Dear Ines,

Your depinning fields for the Fe–3%Si sheet with MnS precipitates fix two unknowns: the wall energy per area $\gamma$ and the tilt $\delta$ of the easy axis from the rolling direction. The data are made up for this exercise and rounded as data are.

| Internal field direction from rolling direction | Depinning field (A/m) |
|---|---|
| $+\varphi$ | $H_+$ = 11.0 |
| $0$ | $H_\parallel$ = 9.1 |
| $-\varphi$ | $H_-$ = 12.7 |

Here $\varphi$ = 40°, and each field has standard error $\sigma_H$ = 0.1 A/m. Microscopy gives radius $r$ = 1000 ± 50 nm and volume fraction $f$ = 0.10 ± 0.01 %. I assume $\mu_0M_s$ = 2.0 T for this model sheet. Angles and $M_s$ are treated as error-free, and the other errors as independent and small.

**Model.** A flat, rigid wall separates antiparallel domains magnetised along the easy axis, which lies in the sheet and in the wall. The field makes an angle $\theta$ with this axis, with $\cos\theta>0$. Moving the wall by $dx$ reverses the magnetisation in a volume $dx$ per unit area, so the field does work $2\mu_0M_sH\cos\theta\,dx$. With $\Gamma(x)$ the wall energy per unit cross-section, no equilibrium remains above

$$H_p=\frac{\max(d\Gamma/dx)}{2\mu_0M_s\cos\theta}.$$

Let the precipitates be spheres on a cubic array of spacing $s>2r$, with the wall normal along a cube axis. I take the wall thickness as zero against $r$, count no wall energy inside the spheres, omit their stray fields, and take the field pressure as that of a fully magnetised sheet. A wall at distance $x<r$ from a layer of centres has

$$\Gamma=\gamma\left[1-\frac{\pi(r^2-x^2)}{s^2}\right],\qquad \frac{d\Gamma}{dx}=\frac{2\pi\gamma x}{s^2}.$$

The slope peaks as $x\to r$. Since $f=4\pi r^3/(3s^3)$,

$$H_p=\frac{H_0}{\cos\theta},\qquad H_0=C\,\frac{\gamma f^{2/3}}{\mu_0M_s r},\qquad C=\pi\left(\frac{3}{4\pi}\right)^{2/3},$$

where $C$ = 1.21.

**Inversion.** Count $\delta$ positive towards $+\varphi$. Then

$$H_0=H_+\cos(\varphi-\delta)=H_-\cos(\varphi+\delta),$$

$$\tan\delta=\frac{H_--H_+}{H_-+H_+}\cot\varphi.$$

This gives $\delta$ = 4.89° and $H_0$ = 9.00 A/m. The unused reading tests the angular law: the prediction $H_0/\cos\delta$ = 9.03 A/m differs from $H_\parallel$ by less than $\sigma_H$. Finally,

$$\gamma=\frac{\mu_0M_s\,r\,H_0}{C f^{2/3}},$$

which is 1.49 mJ/m².

The curve for the fitted tilt has its minimum at the easy axis, not at the rolling direction. It shows $H_p=H_0/\cos(\psi-\delta)$ against the field angle $\psi$ from the rolling direction, positive towards $+\varphi$, with $H_0$ = 9.00 A/m and $\delta$ = 4.89° held fixed; the second curve has the same $H_0$ but $\delta=0$. The untilted curve misses both readings at $\pm\varphi$, while the tilted one passes through them by construction and is tested only by the reading at $\psi=0$.

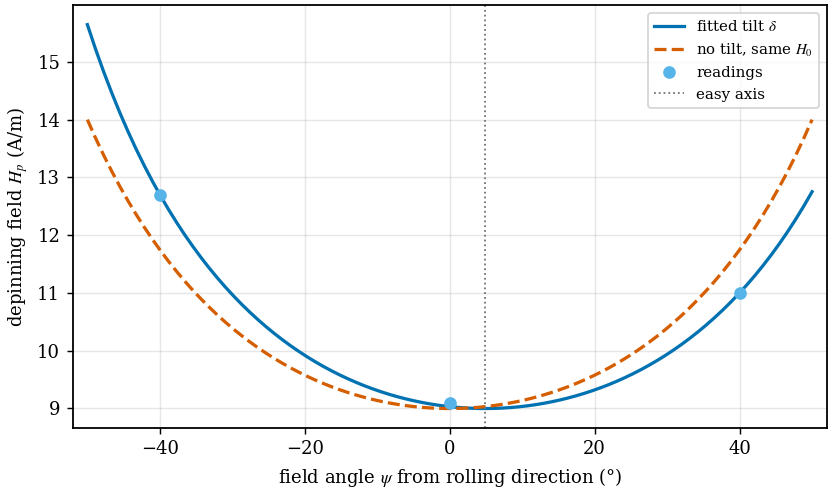

**Errors.** Write $t_\pm=\tan(\varphi\pm\delta)$. Taking logarithms of the two expressions for $H_0$ and differentiating,

$$\frac{dH_0}{H_0}=\frac{dH_+}{H_+}+t_-\,d\delta=\frac{dH_-}{H_-}-t_+\,d\delta.$$

Solving for both unknowns,

$$d\delta=\frac{dH_-/H_--dH_+/H_+}{t_++t_-},\qquad \frac{dH_0}{H_0}=\frac{t_+\,dH_+/H_++t_-\,dH_-/H_-}{t_++t_-}.$$

Adding independent contributions in quadrature,

$$\sigma_\delta=\frac{\sigma_H\sqrt{H_+^{-2}+H_-^{-2}}}{t_++t_-},\qquad \frac{\sigma_{H_0}}{H_0}=\frac{\sigma_H\sqrt{(t_+/H_+)^2+(t_-/H_-)^2}}{t_++t_-},$$

$$\left(\frac{\sigma_\gamma}{\gamma}\right)^2=\left(\frac{\sigma_{H_0}}{H_0}\right)^2+\left(\frac{\sigma_r}{r}\right)^2+\frac49\left(\frac{\sigma_f}{f}\right)^2.$$

Hence $\sigma_\delta$ = 0.41°, $\sigma_{H_0}/H_0$ = 0.62 % and $\sigma_\gamma$ = 0.12 mJ/m². The volume fraction contributes more to the variance of $\gamma$ than the radius and the fields together, so removing the error in $f$ alone would reduce $\sigma_\gamma$ more than removing those in the radius and the fields together.